Ground states of the triangular and kagome Ising antiferromagnets

1. Premises and conventions

Each of N sites carries a classical spin sᵢ = ±1. The energy is

H = J Σ⟨ij⟩ sᵢsⱼ − h Σᵢ sᵢ,   J > 0.   (1)

The first sum counts each nearest-neighbour bond once. The field h is an energy. Reversing all spins turns h into −h, so take h ≥ 0. The magnetisation per site is m = (1/N) Σᵢ sᵢ. E₀ is the lowest value of H/N, and W is the number of states that reach it. Boltzmann's constant is k, and β = 1/(kT).

Both lattices have L × L unit cells and periodic boundaries, with L a multiple of 3. "Triangle" means an elementary triangular face.

Triangular lattice. The sites are n₁e₁ + n₂e₂, with integers n₁, n₂ and unit vectors e₁, e₂ at 60°. There are N = L² sites, each with z = 6 neighbours, 3N bonds and 2N triangles. Each bond lies in two triangles and each site in six. The centres of the triangles, joined across shared bonds, form a honeycomb lattice of L² cells, with one hexagon round each site.

Kagome lattice. Put a site at the midpoint of each bond of that honeycomb. Two sites are neighbours when their honeycomb bonds meet. There are N = 3L² sites, each with z = 4 neighbours, 2N bonds and 2N/3 triangles, one for each honeycomb vertex. Each bond lies in one triangle and each site in two.

Colouring. On the triangular lattice give a site the colour n₁ − n₂ modulo 3. The steps to the neighbours are ±(1, 0), ±(0, 1) and ±(1, −1), and each changes the colour. The colouring fits the periodic boundaries because 3 divides L. On the kagome lattice colour a site by the direction of its honeycomb bond. On both lattices every triangle then has one site of each colour 0, 1, 2, and each colour takes N/3 sites.

2. Triangle decomposition

For a triangle with spins s₁, s₂, s₃ define

σ = s₁ + s₂ + s₃,   p = s₁s₂ + s₂s₃ + s₃s₁.

Since sᵢ² = 1, squaring gives σ² = 3 + 2p, that is

p = (σ² − 3)/2.   (2)

Two of the eight states have σ = ±3 and p = 3. The other six have σ = ±1 and p = −1. The value p = −3, with all three pairs antiparallel, does not occur. This is frustration: every triangle has at least one parallel pair.

All bonds lie in equally many triangles, so the mean of sᵢsⱼ over bonds equals the mean of p/3 over triangles. All sites lie in equally many triangles, so m equals the mean of σ/3 over triangles. There are z/2 bonds per site. Write ⟨…⟩△ for the mean over the triangles of one spin state. Then (1) and (2) give

H/N = ⟨ε(σ)⟩△,   m = ⟨σ⟩△/3,
ε(σ) = (zJ/12)(σ² − 3) − hσ/3.   (3)

The four values of ε are

ε(±1) = −zJ/6 ∓ h/3,   ε(±3) = zJ/2 ∓ h.   (4)

A mean is not less than its smallest term, so H/N ≥ min ε. Equality holds if and only if every triangle has a minimising σ. Two tasks remain: find the minimising σ, and show that all triangles can take it at once.

3. Ground energy and the one-third plateau

From (4),

ε(−1) − ε(1) = 2h/3,
ε(−3) − ε(3) = 2h,
ε(3) − ε(1) = (2/3)(zJ − h).   (5)

For h > 0 the first two lines exclude negative σ, and the third decides between σ = 1 and σ = 3. There are four cases.

(a) h = 0. The minimum is at σ = ±1: no triangle may have three equal spins.

(b) 0 < h < zJ. The minimum is at σ = 1: every triangle must have two up spins and one down spin.

(c) h = zJ. The values σ = 1 and σ = 3 tie: no two down spins may be neighbours.

(d) h > zJ. The minimum is at σ = 3: all spins are up.

Put the spins of colour 0 down and all others up. Every triangle then has σ = 1, so this state reaches the bound in cases (a), (b) and (c). The state with all spins up reaches it in (c) and (d). The bound is therefore the ground energy, and the rules (a) to (d) describe all ground states:

E₀ = −zJ/6 − h/3   for 0 ≤ h ≤ zJ,
E₀ = zJ/2 − h   for h ≥ zJ.   (6)

In case (b) every ground state has σ = 1 on every triangle, so (3) gives m = 1/3 throughout the interval. This is the plateau. In case (d), m = 1. Both values agree with m = −dE₀/dh. Inserting z = 6 and z = 4:

Triangular lattice
E₀ = −J at h = 0;
E₀ = −J − h/3 and m = 1/3 for 0 < h < 6J;
E₀ = 3J − h and m = 1 for h > 6J.

Kagome lattice
E₀ = −2J/3 at h = 0;
E₀ = −2J/3 − h/3 and m = 1/3 for 0 < h < 4J;
E₀ = 2J − h and m = 1 for h > 4J.

At the ends of the plateau the ground states differ in m. By (3) they span −1/3 ≤ m ≤ 1/3 at h = 0, and 1/3 ≤ m ≤ 1 at h = zJ.

Which state of a triangle is lowest at a given field? The plot shows the four energies (4) against h, with both axes in units of zJ so that it serves for both lattices; the lowest line at each field is E₀, and minus its slope is m. The lines σ = ±1 meet at h = 0, the line σ = 1 alone is lowest across the plateau, and the line σ = 3 crosses below it at h = zJ, where m jumps from 1/3 to 1.

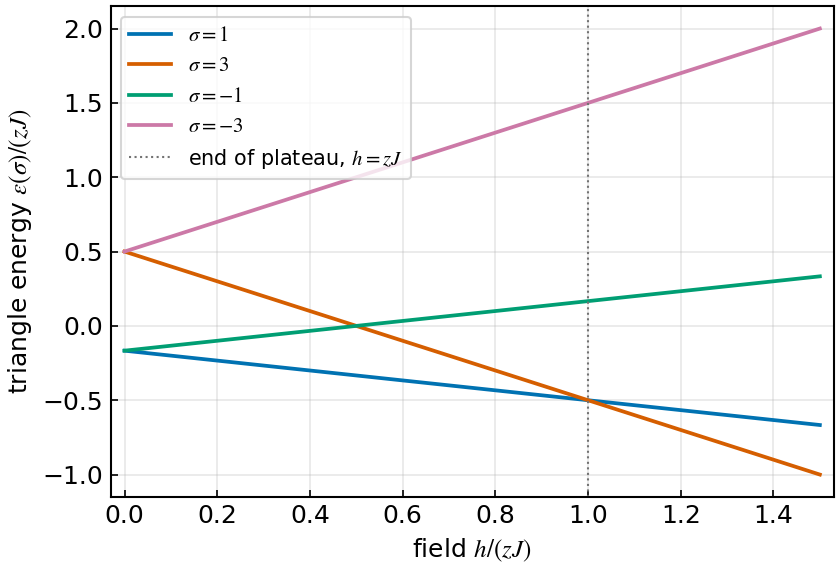

4. Degeneracy on the plateau

Triangular lattice. The condition σ = 1 fixes the third spin of a triangle once two are known. Adjacent triangles share two spins, so the state of one triangle fixes its neighbours and then the whole lattice. The first triangle has three allowed states. Each extends to a ground state, with the down spins on one colour. Hence W = 3.

Kagome lattice. Call a honeycomb bond a dimer if its spin is down. Rule (b) says that each honeycomb vertex touches precisely one dimer. The plateau states are thus the dimer coverings of the honeycomb.

The hexagons of the honeycomb inherit the three colours of the triangular lattice, and each vertex touches one hexagon of each colour. The L²/3 = N/9 hexagons of colour 0 are therefore disjoint and contain all vertices. Each can be covered by three alternate bonds in two ways, independently of the rest. Hence

W ≥ 2^(N/9).   (7)

The two lattices have the same plateau magnetisation, but on the kagome lattice the number of plateau states grows exponentially with N.

5. Residual entropy and a bound for the triangular lattice

In sections 5 to 8, h = 0. Define the residual entropy S₀ as the entropy per site with N → ∞ taken first and T → 0 second. With the partition function Z = Σ exp(−βH), summed over all spin states, put

ψ(β) = lim (1/N) ln Z + βE₀ = lim (1/N) ln Σ exp[−β(H − NE₀)],   (8)

where N → ∞. Section 8 gives this limit explicitly, as a smooth function of β. The free energy per site is E₀ − kTψ. Minus its temperature derivative is the entropy per site,

S = k(ψ − βψ′),   ψ′ = dψ/dβ.

Three properties follow from (8). First, ψ does not increase with β, because H − NE₀ ≥ 0. Second, ψ is convex, because the second derivative of ln Z is the variance of H. Third, ψ ≥ 0, because each ground state contributes 1 to the sum. So ψ has a limit ψ(∞). Convexity gives

0 ≤ −βψ′(β) ≤ 2[ψ(β/2) − ψ(β)],

and the right side tends to zero as β → ∞. The sum in (8) is at least W, so

S₀ = kψ(∞) ≥ k lim sup (ln W)/N.   (9)

Any family of ground states thus gives a lower bound on S₀.

On the triangular lattice put colour 0 up and colour 1 down. Every triangle now contains an antiparallel pair and obeys rule (a), whatever its third spin. The N/3 spins of colour 2 are free. Hence W ≥ 2^(N/3), and

S₀ ≥ (k/3) ln 2 = 0.2310 k   (triangular).   (10)

6. Kagome lattice: the Pauling-type value is a lower bound

Pauling's count treats the triangles as independent. Each obeys rule (a) in 6 of its 8 states, and there are 2N/3 of them. This defines

W_P = 2^N (3/4)^(2N/3),
S_P = (k/N) ln W_P = k[ln 2 + (2/3) ln(3/4)] = 0.50136 k.   (11)

Triangles share spins, so the relation of W_P to W has to be derived.

Put y = exp(−4βJ). The Boltzmann factor exp(−βJp) of a triangle is exp(βJ) for p = −1 and y exp(βJ) for p = 3. A function on two values of p can be written as a linear one:

exp(−βJp) = exp(βJ) a(1 − tp).

The two conditions are a(1 + t) = 1 and a(1 − 3t) = y. Their solution is

a = (3 + y)/4,   t = (1 − y)/(3 + y).   (12)

Each kagome bond lies in one triangle, so

Z = [a exp(βJ)]^(2N/3) Σ Π△ [1 − t(s₁s₂ + s₂s₃ + s₃s₁)].

Expand the product. Each triangle supplies either 1 or one term −t sᵢsⱼ. On the honeycomb, such a term marks two of the three bonds at the vertex of that triangle.

Now sum over the spins. A spin that appears once gives zero, and a spin that appears twice or not at all gives 2. In a surviving term, therefore, each honeycomb bond is marked from both ends or from neither. Every vertex then has zero or two marked bonds, so the marked bonds form closed loops that do not touch.

Loops of total length ℓ pass through ℓ vertices and carry the weight (−t)^ℓ. A honeycomb loop alternates between the two sublattices of vertices, so ℓ is even and the weight is t^ℓ. Define the loop sum

G(x) = Σ x^ℓ,

taken over all such loop configurations, including the empty one. Then

Z = 2^N [a exp(βJ)]^(2N/3) G(t).   (13)

Multiply by exp(βNE₀) = exp(−2NβJ/3) and let β → ∞ at fixed N. The left side tends to W, while a → 3/4 and t → 1/3:

W = W_P G(1/3).   (14)

The empty configuration contributes 1 to G, and all other terms are positive. So W > W_P. To carry the strict inequality to N → ∞, keep the configurations made of the N/9 disjoint hexagons of colour 0. Each hexagon is present or absent independently, so G(x) ≥ (1 + x⁶)^(N/9). With (9),

S₀ ≥ S_P + (k/9) ln(1 + 3⁻⁶) > S_P   (kagome).   (15)

7. The honeycomb loop sum

The values of S₀ on both lattices follow from the growth rate per honeycomb cell,

f(x) = lim (1/L²) ln G(x),   L → ∞.

Use the Kac–Ward theorem, which holds for a periodic planar lattice with straight bonds that do not cross. Let Λ(q) be a matrix on the directed bonds of one cell, at wave vector q. Its entry is nonzero when the second bond continues the first without reversing it. That entry is exp(iγ/2) times the Bloch phase of the second bond, where γ is the turning angle, counted positive anticlockwise. If x > 0 and P = det(1 − xΛ) is positive for all q, then f(x) is half the mean of ln P over the Brillouin zone.

Let δ₁, δ₂, δ₃ be the bonds leaving a vertex of one sublattice, in anticlockwise order, with indices taken modulo 3. The bonds leaving the other sublattice are −δⱼ. After δⱼ a path continues along −δⱼ₊₁, turning by −60°, or along −δⱼ₋₁, turning by +60°. The same angles apply from −δⱼ to δⱼ₊₁ and δⱼ₋₁.

With ω = exp(iπ/6) and its complex conjugate ω*, the turning factors form a Hermitian 3 × 3 matrix U with rows

(0, ω*, ω),   (ω, 0, ω*),   (ω*, ω, 0).

Let D be diagonal with entries dⱼ = exp(iq·δⱼ). Then Λ consists of the two off-diagonal blocks UD⁻¹ and UD. With M = UD⁻¹UD, and adj for the adjugate matrix,

P = det(1 − x²M) = 1 − x² tr M + x⁴ tr adj M − x⁶ det M.

The vectors δ₂ − δ₁ and δ₁ − δ₃ are primitive lattice vectors. So the angles defined by d₂/d₁ = exp(iθ) and d₁/d₃ = exp(iφ) cover the Brillouin zone as each runs from −π to π. Put

c = cos θ + cos φ + cos(θ + φ).

The three coefficients are found as follows.

First, U has zero diagonal and off-diagonal entries of modulus 1. So tr M is the sum of dᵢ/dⱼ over i ≠ j, which is 2c.

Second, adj U = U² − 3 is Hermitian, and all nine of its entries have modulus 1. Since adj M = D⁻¹(adj U)D(adj U), its trace is the sum of dᵢ/dⱼ over all i and j. This is |d₁ + d₂ + d₃|² = 3 + 2c.

Third, det U = ω³ + (ω*)³ = 0, so det M = 0.

Therefore

P = 1 + 3x⁴ − 2x²(1 − x²)c.   (16)

Check the condition of the theorem. Since 3 + 2c is a squared modulus, −3/2 ≤ c ≤ 3. P is linear in c, with end values 1 + 3x² and (1 − 3x²)². It is thus positive for all q unless x = 1/√3. The arguments needed below, x ≤ 1/3 and x ≥ 1, avoid that point.

One angle can be integrated out. Use cos φ + cos(θ + φ) = 2 cos(θ/2) cos(φ + θ/2) to write P = X − Y cos(φ + θ/2), with

X = 1 + 3x⁴ − 2x²(1 − x²) cos θ,
Y = 4x²(1 − x²) cos(θ/2).

Positivity of P means X > |Y|. Then P = C|1 − r exp(i(φ + θ/2))|², where C(1 + r²) = X and 2Cr = Y. The solution with |r| < 1 has C = [X + √(X² − Y²)]/2. The logarithm of the squared modulus is a Fourier series in φ with no constant term, so the mean of ln P over φ is ln C. As C is even in θ,

f(x) = (1/2π) ∫ ln{[X + √(X² − Y²)]/2} dθ,   θ from 0 to π.   (17)

8. The residual entropies

Kagome lattice. There are L² = N/3 honeycomb cells. Equations (8) and (13) give

ψ = ln 2 + (2/3) ln a + f(t)/3.

Let β → ∞ and use (9):

S₀ = S_P + (k/3) f(1/3).   (18)

Numerical integration of (17) gives f(1/3) = 0.00142, so

S₀ = 0.50183 k   (kagome).

The Pauling-type value (11) lies below S₀ by 0.094 per cent. By (14), this difference is the contribution of the closed loops of triangles.

Triangular lattice. Mark each honeycomb bond that crosses an antiparallel pair of spins. A triangle has zero or two such pairs, so the marked bonds again form loops that do not touch. With total length ℓ there are ℓ antiparallel and 3N − ℓ parallel pairs:

H = J(3N − 2ℓ),   exp(−βH) = exp(−3NβJ) x^ℓ,   x = exp(2βJ).

Conversely, a loop configuration fixes the spins up to an overall reversal: start at one site and reverse the spin at each loop crossed. A path round the periodic lattice may return with the spin reversed. Each loop configuration therefore belongs to one of four boundary conditions, periodic or antiperiodic in each direction. The four partition functions add up to 2 exp(−3NβJ) G(x).

An antiperiodic boundary changes the sign of J on 2L bonds, and each such change shifts the energy of a state by 2J in magnitude. So each of the four values of ln Z lies within 8βJL of the periodic one. Per site this difference vanishes as L → ∞ at fixed β. With N = L² and E₀ = −J, equation (8) becomes

ψ = f(x) − 4βJ = f(x) − 2 ln x.   (19)

Subtracting 2 ln x is the same as dividing X and Y by x⁴ in (17). Put w = 2 cos(θ/2). As x → ∞, uniformly in θ,

X/x⁴ → 3 + 2 cos θ = 1 + w²,   Y/x⁴ → −2w.

The argument of the logarithm then tends uniformly to

(1 + w² + |1 − w²|)/2 = max(1, w²).

This is at least 1, so the limit may be taken inside the integral. For θ between 0 and π, w exceeds 1 when θ < 2π/3, and the rest of the range contributes zero. Substituting θ = 2u,

S₀ = (2k/π) ∫ ln(2 cos u) du,   u from 0 to π/3,   (20)

and numerical integration gives

S₀ = 0.3231 k   (triangular).

The bound (10) accounts for 71.5 per cent of this value.

Range of validity. All results rest on (1): classical two-state spins, one nearest-neighbour coupling J > 0 and a uniform field. The energies and plateaux (6) hold at T = 0 for every L divisible by 3. The entropies (18) and (20) hold at h = 0, with N → ∞ taken before T → 0.

9. Numerical illustration: a classical triangular Ising magnet

Take a model magnet of independent triangular layers, each obeying (1), with no transverse field and no further couplings. Each site has a moment ±μ along the Ising axis. A field B along that axis gives h = μB. Assume J/k = 2 K and μ = 6 μ_B, where μ_B is the Bohr magneton. Both are assumed parameters, so the figures below are the model's and are not data on TmMgGaO₄ or any other compound.

Zero field. The ground energy is E₀ = −J = −0.172 meV per site.

Plateau. The mean moment is μ/3 = 2.0 μ_B per site for 0 < B < B_s, where

B_s = 6J/μ = 2.98 T.

Above B_s it is μ. At B = 1 T the ratio h/J is 2.02, which lies inside the plateau. The three ground states there have energy −J − h/3 = −0.288 meV per site. The fully polarised state lies higher, at 3J − h = 0.170 meV per site.

Entropy at B = 0. For one mole of sites, multiply the entropy per site by Avogadro's number N_A. The bound (10) gives 1.92 J/(mol K), and (20) gives

N_A S₀ = 2.69 J/(mol K).

As T → ∞ all 2^N states become equally likely, and the molar entropy tends to N_A k ln 2 = 5.76 J/(mol K). The molar heat capacity C_m of the model in zero field therefore satisfies

∫ (C_m/T) dT = N_A (k ln 2 − S₀) = 3.08 J/(mol K),   T from 0 to ∞.

The remaining 46.6 per cent of the spin entropy stays in the model as T → 0.